## Appendix A. Inertia and the energy release rate of a mode I crack in an orthotropic crystal

### A.1 The static relation and its premises

A mode I crack on a symmetry plane of an orthotropic crystal releases, per unit area of new crack, the energy

$$
G=H_0K_I^2,\qquad H_0=\sqrt{\frac{b_{11}b_{22}}{2}}\left[\sqrt{\frac{b_{22}}{b_{11}}}+\frac{2b_{12}+b_{66}}{2b_{11}}\right]^{1/2}. \tag{A1}
$$

Axis 1 points along the direction of crack advance, axis 2 is normal to the crack plane, and axis 3 lies along the front. The $b_{ij}$ are the plane compliances. Tension is positive, and the stress intensity factor is defined by $\sigma_{22}\to K_I/\sqrt{2\pi x}$ at a small distance $x$ ahead of the tip. Equation (A1) follows from five premises.

1. The crystal is homogeneous and linearly elastic, with a positive-definite stiffness for which the three coordinate planes are mirror planes. There are no body forces and no coupling to electric fields.
2. The deformation is plane strain: $u_3=0$, and no field depends on $x_3$.
3. The crack is flat, its faces are free of traction, and the loading is symmetric about its plane.
4. The zone in which the faces separate is shrunk to a point.
5. The crystal remains in static equilibrium while the crack advances.

We keep the first four and replace the fifth by steady motion of the tip at a speed $v$ through a crystal of density $\rho$. The coefficient $H_0$ then becomes a function $H(v)$. We derive this function, recover (A1) from it, extract the first correction, and evaluate that correction for a (110) crack with a [001] front in a model of GaAs.

With the engineering shear strain $\gamma_{12}=2\varepsilon_{12}$, Hooke's law in the crack axes reads

$$
\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}\varepsilon_{22},\qquad
\sigma_{22}=C_{12}\varepsilon_{11}+C_{22}\varepsilon_{22},\qquad
\sigma_{12}=C_{66}\gamma_{12}. \tag{A2}
$$

The plane compliances are the elements of the inverse relation. With $\Delta=C_{11}C_{22}-C_{12}^2$ they are

$$
b_{11}=\frac{C_{22}}{\Delta},\qquad b_{22}=\frac{C_{11}}{\Delta},\qquad b_{12}=-\frac{C_{12}}{\Delta},\qquad b_{66}=\frac{1}{C_{66}}. \tag{A3}
$$

We take $C_{66}<C_{11}$ throughout.

### A.2 Where the static premise enters

Premise 5 sets the right-hand side of the momentum balance $\partial_j\sigma_{ij}=\rho\,\partial_t^2u_i$ to zero; repeated indices are summed over 1 and 2. In steady motion the fields depend on $x=x_1-vt$ and $y=x_2$, so that $\partial_t=-v\,\partial_x$ and

$$
\partial_x\sigma_{i1}+\partial_y\sigma_{i2}=X\,\partial_x^2u_i,\qquad X=\rho v^2. \tag{A4}
$$

Hooke's law and the boundary conditions do not contain the speed. The whole effect of inertia is therefore carried by $X$, which has the dimension of a modulus, and premise 5 is the statement $X=0$.

By premise 3, $u_1$ is even in $y$ and $u_2$ is odd. It suffices to solve (A4) in the half-space $y>0$, with the tip at $x=0$. The shear stress $\sigma_{12}$ vanishes on the entire plane $y=0$. Behind the tip $\sigma_{22}=0$, and ahead of it $u_2=0$. These conditions involve a single property of the half-space: the normal displacement that a normal traction produces on a surface free of shear. We calculate that response first.

### A.3 Response of the half-space to a moving load

Consider a pressure $p=p_0\cos kx$ with $k>0$, which travels with the tip and imposes $\sigma_{22}=-p$ at $y=0$. We seek partial solutions

$$
u_1=Ue^{-kqy}\sin kx,\qquad u_2=We^{-kqy}\cos kx .
$$

By (A2), the stresses they exert on planes of constant $y$ are

$$
\sigma_{22}=k\,(C_{12}U-C_{22}qW)\,e^{-kqy}\cos kx,\qquad
\sigma_{12}=-kC_{66}\,(qU+W)\,e^{-kqy}\sin kx. \tag{A5}
$$

With the abbreviations $a=C_{11}-X$ and $m=C_{12}+C_{66}$, the two components of (A4) become

$$
(C_{66}q^2-a)\,U+mq\,W=0,\qquad -mq\,U+(C_{22}q^2-C_{66}+X)\,W=0. \tag{A6}
$$

The determinant of this pair is $C_{22}C_{66}\,(q^2-Sq+P)(q^2+Sq+P)$, where

$$
P=\sqrt{\frac{(C_{11}-X)(C_{66}-X)}{C_{22}C_{66}}},\qquad
S^2=\frac{\Delta-2C_{12}C_{66}-(C_{22}+C_{66})X}{C_{22}C_{66}}+2P. \tag{A7}
$$

We restrict the speed so that $X<C_{66}$ and $S^2>0$, and take $S>0$. The roots $q_1$ and $q_2$ of the first factor have the positive sum $S$ and the positive product $P$. They are thus either both positive or complex conjugates with a positive real part, and both partial solutions decay into the crystal.

For each root the first of equations (A6) is satisfied by $U=mq$ and $W=a-C_{66}q^2$. The combinations that appear in (A5) are then

$$
qU+W=a+C_{12}q^2,\qquad C_{12}U-C_{22}qW=q\,(n+C_{22}C_{66}q^2),
$$

with $n=C_{12}m-C_{22}a$. The surface is free of shear if the first solution is given the weight $a+C_{12}q_2^2$ and the second the weight $-(a+C_{12}q_1^2)$. For this superposition the coefficient of $\cos kx$ in the surface displacement is

$$
\hat u_2=-(q_1-q_2)\,m\,a\,S,
$$

and that in the normal stress is

$$
\hat\sigma_{22}=k\,(q_1-q_2)\left\{n\,(a-C_{12}P)+C_{22}C_{66}\left[a\,(S^2-P)+C_{12}P^2\right]\right\}.
$$

Inserting $S^2$ and $P^2$ from (A7) reduces the expression in braces to $m\,a\,D$, where

$$
D=\frac{P\,(\Delta-C_{22}X)}{C_{11}-X}-X. \tag{A8}
$$

The common factor $(q_1-q_2)\,m\,a$ cancels from the ratio of displacement to stress, so the cases $q_1=q_2$ and $m=0$ are covered by continuity. Setting $\hat\sigma_{22}=-p_0$ gives

$$
u_2(x,0)=\frac{2H}{k}\,p_0\cos kx,\qquad H(v)=\frac{S}{2D}. \tag{A9}
$$

The coefficient $H$ is independent of $k$. Anisotropy and inertia both enter the normal displacement of the surface through this one number.

The denominator fixes the upper end of the range of speeds. It is positive at $X=0$ and equals $-C_{66}$ at $X=C_{66}$. Because $C_{66}<C_{11}$, the ratio $P/(C_{11}-X)$ decreases with $X$. Hence $D$ decreases as long as $\Delta-C_{22}X$ is positive, and it is negative thereafter, so it has a single zero in this interval. At that zero the surface carries a travelling displacement without any traction, which is the Rayleigh wave. We denote its speed by $c_R$ and require $v<c_R$.

### A.4 From the surface response to the energy release rate

Equation (A9) can be written as

$$
\sigma_{22}(x,0)=\operatorname{Re}\Phi(x+i0),\qquad \partial_xu_2(x,0)=2H\operatorname{Im}\Phi(x+i0), \tag{A10}
$$

with $\Phi(z)=-p_0e^{ikz}$ and $z$ an auxiliary complex variable. Since $H$ does not depend on $k$, superposition extends (A10) to functions $\Phi$ that are analytic in the upper half-plane and vanish at infinity. The crack conditions require $\Phi$ to be imaginary for $x<0$ and real for $x>0$. The solution with the inverse-square-root stress that defines $K_I$ is $\Phi=K_I/\sqrt{2\pi z}$, with the principal branch of the root. Integrating the slope gives the opening $\delta=2u_2$ at a distance $r$ behind the tip:

$$
\delta(r)=8HK_I\sqrt{\frac{r}{2\pi}}. \tag{A11}
$$

For a moving crack, $G$ is defined as the energy that flows into the tip per unit area of advance. To find it, we spread the tip over a strip $-\ell<x<0$ in which a uniform stress $\sigma_c$ holds the faces together, and then let $\ell$ tend to zero as premise 4 demands. The solution with bounded stress is

$$
\Phi(z)=\frac{2\sigma_c}{\pi}\arctan\sqrt{\frac{\ell}{z}} .
$$

It is real ahead of the strip and imaginary behind it. Within the strip, at $x=-r$, its real part is $\sigma_c$ and its imaginary part is $-(2\sigma_c/\pi)\operatorname{artanh}\sqrt{r/\ell}$. For $|z|\gg\ell$ it approaches the singular solution with $K_I=\sigma_c\sqrt{8\ell/\pi}$. By (A10), the opening at the rear end of the strip is

$$
\delta_c=\frac{8H\sigma_c}{\pi}\int_0^\ell\operatorname{artanh}\sqrt{\frac r\ell}\;dr=\frac{8H\sigma_c\ell}{\pi}.
$$

In steady motion the elastic and kinetic energy inside a contour that travels with the tip is constant. The energy entering the contour therefore equals the work absorbed in the strip. Each element of the crack plane opens from zero to $\delta_c$ against the stress $\sigma_c$, so this work is $\sigma_c\delta_c$ per unit area. Eliminating $\sigma_c^2\ell$ in favour of $K_I$ gives

$$
G=H(v)\,K_I^2 . \tag{A12}
$$

The length $\ell$ has dropped out, so the limit $\ell\to0$ at fixed $K_I$ leaves (A12) unchanged. Here $K_I$ is the amplitude of the field of the moving tip itself. All comparisons below between a moving and a static crack are made at equal $K_I$ or at equal $G$, and not at equal remote load.

At $X=0$, equations (A3), (A7) and (A8) give

$$
P_0=\sqrt{\frac{b_{22}}{b_{11}}},\qquad
S_0^2=2P_0+\frac{2b_{12}+b_{66}}{b_{11}},\qquad
D_0=\frac{1}{\sqrt{b_{11}b_{22}}}. \tag{A13}
$$

Then $H(0)=\tfrac12S_0\sqrt{b_{11}b_{22}}$, which is the coefficient $H_0$ of (A1).

### A.5 The first correction

The functions $P$, $S$ and $D$ are analytic in $X$ at $X=0$. The expansion of $H$ therefore proceeds in powers of $v^2$ and has no term linear in the speed. To first order in $X$, equation (A7) gives

$$
\frac{P}{P_0}=1-\frac X2\left(\frac1{C_{11}}+\frac1{C_{66}}\right),
$$

$$
\frac{S}{S_0}=1-\frac{X}{2S_0^2}\left[\frac1{C_{22}}+\frac1{C_{66}}+P_0\left(\frac1{C_{11}}+\frac1{C_{66}}\right)\right].
$$

In (A8), the ratio $P/(C_{11}-X)$ changes by the fraction $-\tfrac12X\,(1/C_{66}-1/C_{11})$, and the factor $\Delta-C_{22}X$ by the fraction $-b_{11}X$. The last term, $-X$, is the fraction $-X\sqrt{b_{11}b_{22}}$ of $D_0$. Together they give

$$
\frac{D}{D_0}=1-X\left[b_{11}+\sqrt{b_{11}b_{22}}+\frac12\left(\frac1{C_{66}}-\frac1{C_{11}}\right)\right].
$$

Dividing $S$ by $2D$ yields the corrected form of (A1):

$$
G=H_0K_I^2\left[1+\kappa\,\rho v^2+O(v^4)\right], \tag{A14}
$$

$$
\kappa=b_{11}+\sqrt{b_{11}b_{22}}+\frac12\left(\frac1{C_{66}}-\frac1{C_{11}}\right)
-\frac{1}{2S_0^2}\left[\frac1{C_{22}}+\frac1{C_{66}}+P_0\left(\frac1{C_{11}}+\frac1{C_{66}}\right)\right]. \tag{A15}
$$

The coefficient $\kappa$ is a compliance, fixed by the same four stiffnesses as $H_0$. The density is the one additional property that the correction requires.

The sign of $\kappa$ follows from an energy argument. Let $w$ be the strain-energy density, and let angle brackets denote the average over one wavelength of the load of Section A.3. Equation (A4) and its surface conditions are the conditions for

$$
\Pi=\left\langle\int_0^\infty\left(w-\tfrac12X\,\partial_xu_i\,\partial_xu_i\right)dy-p\,u_2(x,0)\right\rangle
$$

to be stationary. For a quadratic functional with a linear load term, the stationary value is half the load term, here $-\tfrac12\langle p\,u_2\rangle=-Hp_0^2/2k$. Stationarity also means that the change of the displacement field does not contribute to $d\Pi/dX$, which is therefore given by the explicit dependence on $X$. The kinetic-energy density is $\tfrac12X\,\partial_xu_i\,\partial_xu_i$, so the mean kinetic energy per unit surface area is

$$
E_{\rm kin}=\frac{p_0^2}{2k}\,X\,\frac{dH}{dX}.
$$

This energy is positive for a moving load. Hence $H$ increases with speed throughout the admitted range, and (A1) underestimates $G$ at a given $K_I$. The static field stores the elastic energy $E_{\rm el}=H_0p_0^2/2k$ per unit area, so that to first order

$$
\kappa\,\rho v^2=\frac{E_{\rm kin}}{E_{\rm el}}. \tag{A16}
$$

The relative correction is the ratio of kinetic to elastic energy in the static field of a sinusoidal load, when that field is carried along at the speed $v$. The ratio is the same for every wavelength, and it shows that $\kappa>0$.

### A.6 A (110) crack with a [001] front in a cubic crystal

For a cubic crystal such as zinc-blende GaAs, take axis 1 along $[1\bar10]$, axis 2 along $[110]$ and axis 3 along $[001]$. The coordinate planes are then mirror planes of the stiffness, as premise 1 requires. From the cubic constants $c_{11}$, $c_{12}$ and $c_{44}$ define

$$
B=\tfrac12(c_{11}+c_{12}),\qquad \mu=\tfrac12(c_{11}-c_{12}),\qquad \mu'=c_{44}.
$$

Referred to the cube axes, the two normal strains are $\tfrac12(\varepsilon_{11}+\varepsilon_{22}\pm\gamma_{12})$ and the engineering shear strain is $\varepsilon_{22}-\varepsilon_{11}$. Substituting them in the cubic strain energy gives

$$
C_{11}=C_{22}=B+\mu',\qquad C_{12}=B-\mu',\qquad C_{66}=\mu. \tag{A17}
$$

It follows that $\Delta=4B\mu'$, $P_0=1$ and $S_0^2=4\mu'(B+\mu)/[\mu(B+\mu')]$. Equations (A1) and (A15) reduce to

$$
H_0=\frac1{4B}\sqrt{\frac{(B+\mu)(B+\mu')}{\mu\mu'}}, \tag{A18}
$$

$$
\kappa_{(110)}=\frac1{2\mu}+\frac1{4\mu'}+\frac1{2B}-\frac1{2(B+\mu')}-\frac1{4(B+\mu)}. \tag{A19}
$$

For a crack on the cube plane (010) with the same front, the stiffnesses are those of (A17) with $\mu$ and $\mu'$ interchanged. Equation (A18) is symmetric under this interchange, so the two cracks share the same static relation between $G$ and $K_I$. Equation (A19) is not symmetric, and

$$
\kappa_{(110)}-\kappa_{(010)}=\frac{\mu'-\mu}{4}\left[\frac1{\mu\mu'}+\frac1{(B+\mu)(B+\mu')}\right]. \tag{A20}
$$

Inertia thus distinguishes two orientations that (A1) treats alike. The (110) crack has the larger correction when $c_{44}>\tfrac12(c_{11}-c_{12})$.

### A.7 Size of the correction

We represent GaAs by a model cubic crystal with the assumed round values $c_{11}$ = 120 GPa, $c_{12}$ = 50 GPa, $c_{44}$ = 60 GPa and $\rho$ = 5300 kg/m³. All numbers that follow belong to this model and are not measured properties of GaAs.

| Quantity | Value in the model |
|---|---|
| $C_{11}=C_{22}$ | 145 GPa |
| $C_{12}$ | 25 GPa |
| $C_{66}$ | 35 GPa |
| $b_{11}=b_{22}$ | 0.00711 GPa⁻¹ |
| $b_{12}$ | −0.00123 GPa⁻¹ |
| $b_{66}$ | 0.0286 GPa⁻¹ |
| $1/H_0$ | 118 GPa |
| $1/\kappa_{(110)}$ | 53.2 GPa |

The first term of (A19), which contains the shear stiffness $C_{66}=\mu$, amounts to 76 % of $\kappa_{(110)}$. We use the corresponding speed as the scale: $c_s=\sqrt{C_{66}/\rho}$ = 2.57 km/s. The zero of (A8) lies at $c_R$ = 2.48 km/s. By (A7), $S^2$ decreases with $X$, and in the model it is still positive, at 2.43, when $X$ reaches $C_{66}$. Equation (A12) therefore applies over the whole range $0\le v<c_R$, and $H$ diverges as $v$ approaches $c_R$.

In terms of the scaled speed, the Taylor expansion of (A9) is

$$
\frac{H}{H_0}=1+\eta_1\left(\frac v{c_s}\right)^2+\eta_2\left(\frac v{c_s}\right)^4+\dots
$$

The first coefficient is $\eta_1=\kappa C_{66}$ = 0.658. The second derivative of (A9) with respect to $X$ gives $\eta_2$ = 0.610, so the first omitted term is 0.926 $(v/c_s)^2$ times the term retained. The next table compares the first correction with the full change computed from (A7) to (A9), both at equal $K_I$.

| $v$ (km/s) | $v/c_R$ | First correction $\kappa\rho v^2$ (%) | Full change $H/H_0-1$ (%) | First correction divided by full change |
|---|---|---|---|---|
| 0.1 | 0.040 | 0.0997 | 0.0998 | 0.999 |
| 0.25 | 0.101 | 0.623 | 0.628 | 0.991 |
| 0.5 | 0.202 | 2.49 | 2.58 | 0.965 |
| 1.0 | 0.404 | 9.97 | 11.6 | 0.858 |
| 1.5 | 0.605 | 22.4 | 33.2 | 0.675 |
| 2.0 | 0.807 | 39.9 | 98.9 | 0.403 |

At each tabulated speed the first correction lies below the full change. It supplies more than nine tenths of that change in the first three rows and less than half in the last. For the (010) crack in the same model, (A20) gives $1/\kappa_{(010)}$ = 64.7 GPa, so at equal speed the first correction on (110) is 1.22 times that on the cube plane.

How close to the Rayleigh speed can the expansion stand in for the full result? The figure shows $H/H_0-1$ on a logarithmic scale against $v/c_R$ for the model's (110) crack, with $c_R$ = 2.48 km/s, together with the first correction and the expansion through $v^4$. The three curves nearly coincide up to about 0.2 $c_R$; beyond that the $v^4$ term recovers part of the shortfall, but both approximations stay finite while the full change diverges as $v$ approaches $c_R$.

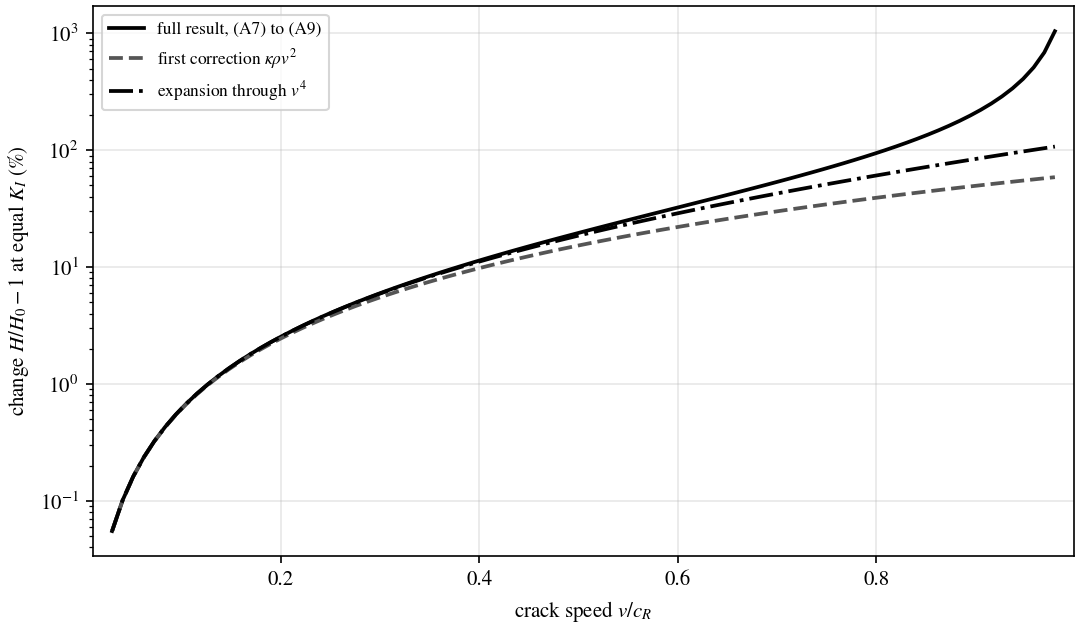

If the energy absorbed by the tip is prescribed instead of $K_I$, equation (A12) gives $K_I=\sqrt{G/H}$, and the opening (A11) is proportional to $\sqrt{GH}$. To first order, at equal $G$,

$$
\frac{K_I(v)}{K_I(0)}=1-\tfrac12\kappa\rho v^2,\qquad
\frac{\delta(r;v)}{\delta(r;0)}=1+\tfrac12\kappa\rho v^2. \tag{A21}
$$

The moving crack then has a lower opening stress $\sigma_{22}$ on the crack plane ahead of its tip and a wider opening behind it. For an assumed fracture energy $G$ = 2 J/m², taken to be independent of speed, the static relation requires $K_I$ = 0.486 MPa m$^{1/2}$. At 1.0 km/s the requirement falls to 0.462 MPa m$^{1/2}$ according to (A21), and to 0.460 MPa m$^{1/2}$ according to the full expression.

Finally, (A14) converts a tolerance $\epsilon$ on $H/H_0-1$ into a limiting speed, $v_\epsilon=\sqrt{\epsilon/\kappa\rho}$ to first order. For a tolerance of 10 % this estimate is 1.00 km/s, against 0.937 km/s from the full expression. For 1.0 % the two values are 0.317 km/s and 0.315 km/s. Since $H$ increases with speed, the energy release rate of the model's (110) crack exceeds the static value (A1) by less than 1.0 % at every steady speed below 0.127 $c_R$.